Dear colleague,

A particle held between two impenetrable walls returns to its initial state after a time $T$ fixed by its mass and by the distance between the walls, whatever state you prepare. At $T/2$ you find the mirror image of that state, and a state symmetric about the centre returns already at $T/8$. I derive these statements below, relate $T$ to the period of the classical motion, and evaluate the results for an electron in a model semiconductor quantum well.

\paragraph{Premises and conventions.}
I make three assumptions, and they set the range of validity of what follows. First, a single nonrelativistic particle of constant mass $m$ moves on the interval $0\le x\le L$, where its potential energy is zero; this choice of the zero of energy fixes the overall phases quoted below. Second, the walls are fixed and impenetrable, in the sense that the wave function vanishes at both ends. Third, the particle interacts with nothing else between its preparation at $t=0$ and the measurement at time $t$. Its wave function then obeys the Schr\"odinger equation
\begin{equation}\label{se}
i\hbar\frac{\partial\psi}{\partial t}=\hat H\psi,\qquad
\hat H=-\frac{\hbar^2}{2m}\frac{\partial^2}{\partial x^2},\qquad
\psi(0,t)=\psi(L,t)=0 .
\end{equation}
The scalar product is $\langle f|g\rangle=\int_0^L f^*g\,dx$. I write $\psi_0(x)=\psi(x,0)$ for the initial state and take $\langle\psi_0|\psi_0\rangle=1$. Probabilities and mean values refer to repeated runs, each with a fresh preparation and one measurement. I say that a state \emph{recurs} at time $t$ if $\psi(x,t)=e^{i\gamma}\psi_0(x)$ with a real constant $\gamma$. Such a factor cancels from every probability, so you cannot distinguish the recurred state from the initial one.

\paragraph{The levels.}
Let $\hat H\phi=E\phi$, with $\phi$ vanishing at the walls but not identically. Multiplying by $\phi^*$ and integrating by parts gives
\begin{equation}
E\int_0^L|\phi|^2dx=\frac{\hbar^2}{2m}\int_0^L|\phi'|^2dx ,
\end{equation}
because the boundary term is zero. The right side is positive, since a constant function that vanishes at a wall vanishes everywhere. Hence $E=\hbar^2\kappa^2/2m$ with $\kappa>0$, and $\phi$ is a combination of $\sin\kappa x$ and $\cos\kappa x$. The condition at $x=0$ removes the cosine, and the condition at $x=L$ requires $\kappa L=n\pi$ with $n=1,2,3,\dots$ The eigenfunctions and energies are therefore
\begin{equation}\label{levels}
\phi_n(x)=\sqrt{\frac2L}\,\sin\frac{n\pi x}{L},\qquad
E_n=n^2E_1,\qquad E_1=\frac{\pi^2\hbar^2}{2mL^2}.
\end{equation}
The product of two eigenfunctions is
\begin{equation}\label{prod}
\phi_n\phi_k=\frac1L\left[\cos\frac{(n-k)\pi x}{L}-\cos\frac{(n+k)\pi x}{L}\right].
\end{equation}
For a nonzero integer $l$, $\cos(l\pi x/L)$ integrates to zero over the well, so $\langle\phi_n|\phi_k\rangle=\delta_{nk}$. By the completeness theorem for Fourier sine series, every square-integrable $\psi_0$ can be expanded in these functions. Its coefficients are $c_n=\langle\phi_n|\psi_0\rangle$, and the level populations $w_n=|c_n|^2$ add up to one.

Projecting Eq.~\eqref{se} on $\phi_n$ shows that the $n$th coefficient changes at a rate $-iE_n/\hbar$ times itself. It thus acquires the factor $e^{-iE_nt/\hbar}$, and
\begin{equation}\label{evol}
\psi(x,t)=\sum_{n=1}^\infty c_n\,e^{-in^2E_1t/\hbar}\,\phi_n(x).
\end{equation}
The phase factors leave the $w_n$ unchanged, so the series converges in the mean square at every time and defines the evolution of every normalised state. Equalities between wave functions are meant in this sense; for a finite sum they hold at every point.

\paragraph{The full revival.}
Define $T$ as the time in which the phase of the lowest level advances by $2\pi$:
\begin{equation}\label{T}
T=\frac{2\pi\hbar}{E_1}=\frac{4mL^2}{\pi\hbar}.
\end{equation}
In terms of $T$, Eq.~\eqref{evol} reads
\begin{equation}\label{master}
\psi(x,t)=\sum_{n=1}^\infty c_n\,e^{-2\pi i n^2t/T}\,\phi_n(x).
\end{equation}
Replacing $t$ by $t+T$ multiplies the $n$th term by $e^{-2\pi in^2}$, which equals one because $n^2$ is an integer. Consequently
\begin{equation}\label{full}
\psi(x,t+T)=\psi(x,t).
\end{equation}
No property of the $c_n$ entered this step. The revival holds for every state, including its phase, and repeats at every multiple of $T$.

A particular state can recur earlier. A single eigenstate recurs at all times, so suppose that at least two levels are occupied, and let $r$ be the quantum number of the lowest. Since the $\phi_n$ are linearly independent, the state recurs if and only if all occupied levels have acquired the same phase factor. This means that $(n^2-r^2)\,t/T$ is an integer for every occupied $n$.

Let $g$ be the greatest common divisor of the differences $n^2-r^2$. If $gt/T$ is an integer, the condition is met, because each difference is a multiple of $g$. For the converse, note that the common divisor of the first few differences is a positive integer that cannot grow as more are included, so it reaches $g$ after finitely many. By B\'ezout's identity, $g$ is a sum of integer multiples of these differences, and the condition then makes $gt/T$ an integer. The first recurrence therefore takes place at
\begin{equation}\label{gcd}
t_{\mathrm{rec}}=T/g .
\end{equation}
For a superposition of levels 1 and 2 you have $g=3$. For levels 1, 2 and 3 the differences are 3 and 8, so $g=1$. This last example proves that $T$ is the shortest time at which all states recur.

\paragraph{The mirror revival.}
Let $\hat\Pi$ denote reflection about the centre of the well, $(\hat\Pi f)(x)=f(L-x)$. The addition theorem gives $\sin(n\pi-\theta)=(-1)^{n+1}\sin\theta$, and with $\theta=\pi x/L$ this becomes
\begin{equation}\label{parity}
\phi_n(L-x)=(-1)^{n+1}\phi_n(x).
\end{equation}
Levels of odd $n$ are thus symmetric about the centre, and levels of even $n$ are antisymmetric. At $t=T/2$ the phase factor in Eq.~\eqref{master} is $e^{-i\pi n^2}=(-1)^{n^2}$. The number $n^2-n=n(n-1)$ is even, being a product of consecutive integers, so this factor equals $(-1)^n$. Using Eq.~\eqref{parity} term by term, I obtain
\begin{equation}\label{mirror}
\psi(x,T/2)=\sum_n(-1)^nc_n\phi_n(x)=-\sum_nc_n\phi_n(L-x)=-\psi(L-x,0).
\end{equation}
The density you measure at $T/2$ is therefore the reflected initial density, $|\psi_0(L-x)|^2$, with its shape preserved.

The substitution $y=L-x$ turns the mean position at $T/2$ into $\int_0^L(L-y)|\psi_0(y)|^2dy$. For the mean momentum, $\langle p\rangle=-i\hbar\int_0^L\psi^*\partial_x\psi\,dx$, I assume a finite mean energy, so that the derivative is square integrable. The two overall minus signs from Eq.~\eqref{mirror} cancel in this integral, while differentiating $\psi_0(L-x)$ supplies one more. Any instant can serve as the initial one, because $\hat H$ does not depend on time. Hence
\begin{equation}\label{means}
\langle x\rangle_{t+T/2}=L-\langle x\rangle_t,\qquad
\langle p\rangle_{t+T/2}=-\langle p\rangle_t .
\end{equation}
A packet that you launch from the left half towards the right reappears in the right half, moving towards the left.

\paragraph{States of definite symmetry.}
By Eq.~\eqref{parity}, a state with $\psi_0(L-x)=\psi_0(x)$ has $c_n=0$ for all even $n$, and conversely. For odd $n$ write $n=2j+1$ with $j=0,1,2,\dots$ Then
\begin{equation}
n^2=1+8\,\frac{j(j+1)}{2},
\end{equation}
where $j(j+1)/2$ is an integer. At $t=T/8$ every occupied level has therefore acquired the same factor, $e^{-2\pi in^2/8}=e^{-i\pi/4}$. Taking it out of the sum gives
\begin{equation}\label{eighth}
\psi(x,T/8)=e^{-i\pi/4}\,\psi_0(x)\qquad\text{for a state of odd } n .
\end{equation}
Levels 1 and 3 together have $g=8$, so no shorter time serves for all symmetric states. Applying Eq.~\eqref{eighth} four times gives the factor $-1$ at $T/2$, as Eq.~\eqref{mirror} requires of a state equal to its mirror image.

An antisymmetric state consists of levels $n=2j$ with $j=1,2,\dots$ At $t=T/4$ their phase factors are $e^{-2\pi ij^2}=1$, so such a state returns at $T/4$ with its original phase.

These two results determine any state at $T/4$. Split $\psi_0$ into its symmetric and antisymmetric parts, $\psi_\pm=\tfrac12(\psi_0\pm\hat\Pi\psi_0)$. In the time $T/4$ the symmetric part acquires the factor $(e^{-i\pi/4})^2=-i$, and the antisymmetric part is restored. By linearity the state is $-i\psi_++\psi_-$, that is,
\begin{equation}\label{quarter}
\psi(x,T/4)=\frac{1-i}{2}\,\psi_0(x)-\frac{1+i}{2}\,\psi_0(L-x).
\end{equation}
Its squared modulus is
\begin{equation}
|\psi(x,T/4)|^2=\tfrac12|\psi_0(x)|^2+\tfrac12|\psi_0(L-x)|^2
+\mathrm{Im}\left[\psi_0^*(x)\,\psi_0(L-x)\right].
\end{equation}
If the initial packet lies within one half of the well, the last term vanishes. You then find two copies of the initial density, one in each half and each with probability $1/2$.

\paragraph{The classical period.}
A classical particle of energy $E_{n_0}$, with $n_0$ a positive integer, moves between the walls at the speed $v=\sqrt{2E_{n_0}/m}=n_0\pi\hbar/(mL)$. One round trip covers the distance $2L$. Comparison with Eq.~\eqref{T} gives
\begin{equation}\label{ratio}
T_{\mathrm{cl}}=\frac{2L}{v}=\frac{2mL^2}{n_0\pi\hbar},\qquad
\frac{T}{T_{\mathrm{cl}}}=2n_0 .
\end{equation}
To see how this period enters the quantum motion, take a packet whose populations are centred on $n_0$ and put $n=n_0+j$. Expanding the square and using Eq.~\eqref{ratio}, I can write the exponent in Eq.~\eqref{master}, without approximation, as $-2\pi i$ times
\begin{equation}\label{split}
\frac{n^2t}{T}=\frac{n_0^2t}{T}+\frac{jt}{T_{\mathrm{cl}}}+\frac{j^2t}{T}.
\end{equation}
The first term is common to all levels and drops out of probabilities. The second, taken alone, would make the packet recur after every classical round trip. The third shifts the phases of the levels relative to that periodic motion, and it is an integer for every $j$ at $t=T$.

At $T/2=n_0T_{\mathrm{cl}}$ the classical particle has completed $n_0$ round trips and is back at its starting point, whereas the packet is at the mirror position. Equation~\eqref{split} accounts for the difference. At this time the second term gives the factor one, and the third gives $e^{-i\pi j^2}=(-1)^j$. That is the factor which the second term produces in the time $T_{\mathrm{cl}}/2$. The third term therefore amounts here to an extra half round trip, which takes a classical particle from $(x,p)$ to $(L-x,-p)$.

\paragraph{The survival probability.}
The probability that a measurement at time $t$ finds the particle in its initial state follows from Eq.~\eqref{master} and orthonormality:
\begin{equation}\label{S}
S(t)=|\langle\psi_0|\psi(t)\rangle|^2=\Bigl|\sum_nw_ne^{-2\pi in^2t/T}\Bigr|^2 .
\end{equation}
By the equality case of the Cauchy--Schwarz inequality, $S=1$ is equivalent to a recurrence. Let $w_{\mathrm o}$ and $w_{\mathrm e}$ be the total populations of the odd and even levels. The phase factors found above give
\begin{equation}\label{Svals}
S(T/4)=w_{\mathrm o}^2+w_{\mathrm e}^2,\qquad
S(T/2)=(w_{\mathrm o}-w_{\mathrm e})^2,\qquad S(T)=1 .
\end{equation}
For equal odd and even populations $S(T/2)$ is zero, although the packet has its original shape. A measurement of $S$ then shows no peak at the mirror revival, while a measurement of position shows the reflected packet.

To find how closely you must time the measurement, take any real angles $\theta_n$ with finite variance under the weights $w_n$. The inequality $\cos u\ge1-u^2/2$ gives
\begin{equation}\label{bound}
\Bigl|\sum_nw_ne^{-i\theta_n}\Bigr|^2=\sum_{n,k}w_nw_k\cos(\theta_n-\theta_k)\ge1-\mathrm{Var}\,\theta ,
\end{equation}
since $\sum_{n,k}w_nw_k(\theta_n-\theta_k)^2$ is twice the variance. For a timing error $\delta$, Eq.~\eqref{full} allows me to choose $\theta_n=E_n\delta/\hbar$. With the energy spread $\Delta E=E_1\sqrt{\mathrm{Var}(n^2)}$, the result is
\begin{equation}\label{timing}
S(T+\delta)\ge1-\left(\frac{\Delta E\,\delta}{\hbar}\right)^2 .
\end{equation}
An error of at most $\hbar/(2\Delta E)$ thus guarantees $S\ge3/4$. After one classical round trip, Eq.~\eqref{split} leaves the angles $\theta_n=\pi j^2/n_0$, so that
\begin{equation}\label{trip}
S(T_{\mathrm{cl}})\ge1-\frac{\pi^2}{n_0^2}\,\mathrm{Var}(j^2).
\end{equation}
For a fixed distribution of $j$, the return after one classical period therefore becomes complete in the limit of large $n_0$.

\paragraph{Position and momentum at other times.}
Inserting Eq.~\eqref{master} into the mean value of an operator $O$ gives
\begin{equation}\label{O}
\langle O\rangle_t=\sum_{n,k}c_n^*c_k\,O_{nk}\,e^{2\pi i(n^2-k^2)t/T},\qquad
O_{nk}=\langle\phi_n|O\phi_k\rangle .
\end{equation}
I use this formula for finite superpositions, for which no question of convergence arises. For a nonzero integer $l$ the required integrals, the first obtained by parts, are
\begin{equation}
\int_0^Lx\cos\frac{l\pi x}{L}\,dx=\frac{L^2[(-1)^l-1]}{l^2\pi^2},\qquad
\int_0^L\sin\frac{l\pi x}{L}\,dx=\frac{L[1-(-1)^l]}{l\pi}.
\end{equation}
Apply the first to Eq.~\eqref{prod}. Apply the second to $\phi_n\phi_k'$, which is $k\pi/L^2$ times the sum of the sines with $l=n+k$ and $l=n-k$. For odd $n+k$ you obtain
\begin{equation}\label{elements}
x_{nk}=-\frac{8L\,nk}{\pi^2(n^2-k^2)^2},\qquad
p_{nk}=-\frac{4i\hbar\,nk}{L(n^2-k^2)} .
\end{equation}
For even $n+k$ both vanish, apart from $x_{nn}=L/2$. Every oscillating term of $\langle x\rangle_t$ and $\langle p\rangle_t$ thus has odd $n^2-k^2$ and changes sign after $T/2$, which reproduces Eq.~\eqref{means}.

\paragraph{Numerical illustration.}
Take one conduction electron in a model semiconductor layer with an assumed thickness $L=100$~nm and an assumed constant, isotropic effective mass $m=0.1\,m_e$, where $m_e$ is the free-electron mass. The model has infinitely high barriers and no scattering, and all the numbers below belong to it. Its Hamiltonian is the sum of $\hat H$, with $x$ across the layer, and the kinetic energy along the layer. I take the initial state to be a product of functions for these two motions. It then remains a product, and I follow the factor that depends on $x$, which obeys Eq.~\eqref{se}.

Equations~\eqref{levels} and \eqref{T} give $E_1=0.376$~meV and $T=11.0$~ps. Suppose that you prepare the packet
\begin{equation}
c_n=C\exp\left[-\frac{(n-n_0)^2}{4\sigma^2}-\frac{in\pi x_0}{L}\right]
\quad\text{for } |n-n_0|\le9,
\end{equation}
with all other coefficients zero and $C$ fixed by normalisation. Choose $n_0=20$, $\sigma=2$ and $x_0=25$~nm. With these phases, the waves $e^{in\pi x/L}$ contained in the $\phi_n$, which travel to the right, add in phase at $x_0$. The central level has the energy 150~meV, the classical speed is $v=727$~nm/ps, and $T_{\mathrm{cl}}=275$~fs. One revival period contains 40 classical round trips. Equations~\eqref{S}, \eqref{O} and \eqref{elements} yield the following values.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Time & $t$ (ps) & $\langle x\rangle$ (nm) & $\langle p\rangle/m$ (nm/ps) & $S$ \\
\hline
$0$ & 0 & 25.0 & 726.0 & 1.000 \\
$T_{\mathrm{cl}}/2$ & 0.137 & 74.7 & -696.7 & 0 \\
$T_{\mathrm{cl}}$ & 0.275 & 27.6 & 575.4 & 0.623 \\
$T/4$ & 2.750 & 50.0 & 0 & 0.500 \\
$T/2$ & 5.499 & 75.0 & -726.0 & 0 \\
$T$ & 10.998 & 25.0 & 726.0 & 1.000 \\
\hline
\end{tabular}
\end{center}

After half a classical period the packet has been reflected and moves to the left. After one round trip its survival probability has fallen to 0.623, which lies above the bound 0.211 from Eq.~\eqref{trip}. The odd levels carry the population $w_{\mathrm o}=0.500$, so the entries for $S$ at $T/4$ and $T/2$ are those of Eq.~\eqref{Svals}. At $T/2$ you find the packet at 75.0~nm with its initial velocity reversed, while a classical particle launched from $x_0$ at the speed $v$ is back at 25~nm.

The figure compares the initial density of this packet with the densities at $T/4$ and $T/2$, for $n_0=20$, $\sigma=2$ and $x_0=25$~nm in the well of width $L=100$~nm. At $T/4$ you see two copies of half the original height, one in each half of the well, as Eq.~\eqref{quarter} predicts. At $T/2$ the packet has regained its full height and shape at the mirror position $L-x_0=75$~nm.

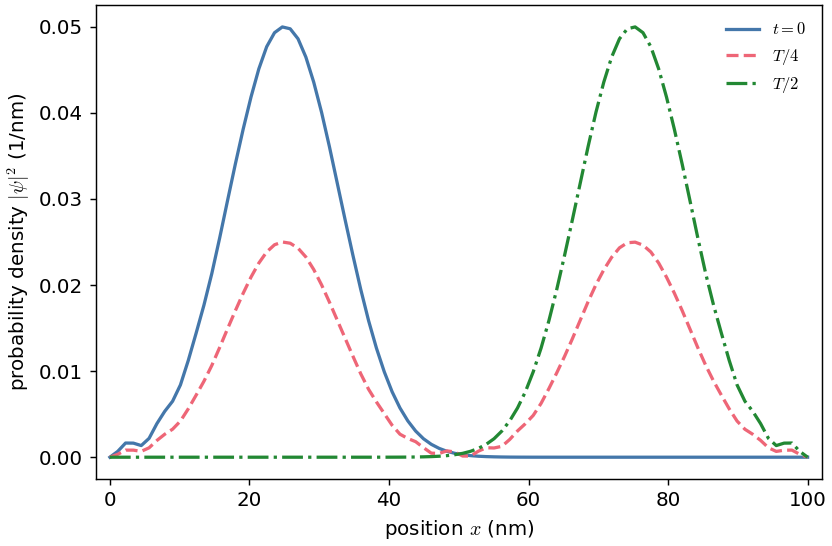

If you prepare the normalised symmetric part of this packet instead, Eq.~\eqref{eighth} makes it recur every 1.37~ps. The packet as given has the energy spread $\Delta E=30.2$~meV. By Eq.~\eqref{timing}, you recover it with a probability of at least $3/4$ if you measure within 10.9~fs of the full revival at $T=10.998$~ps.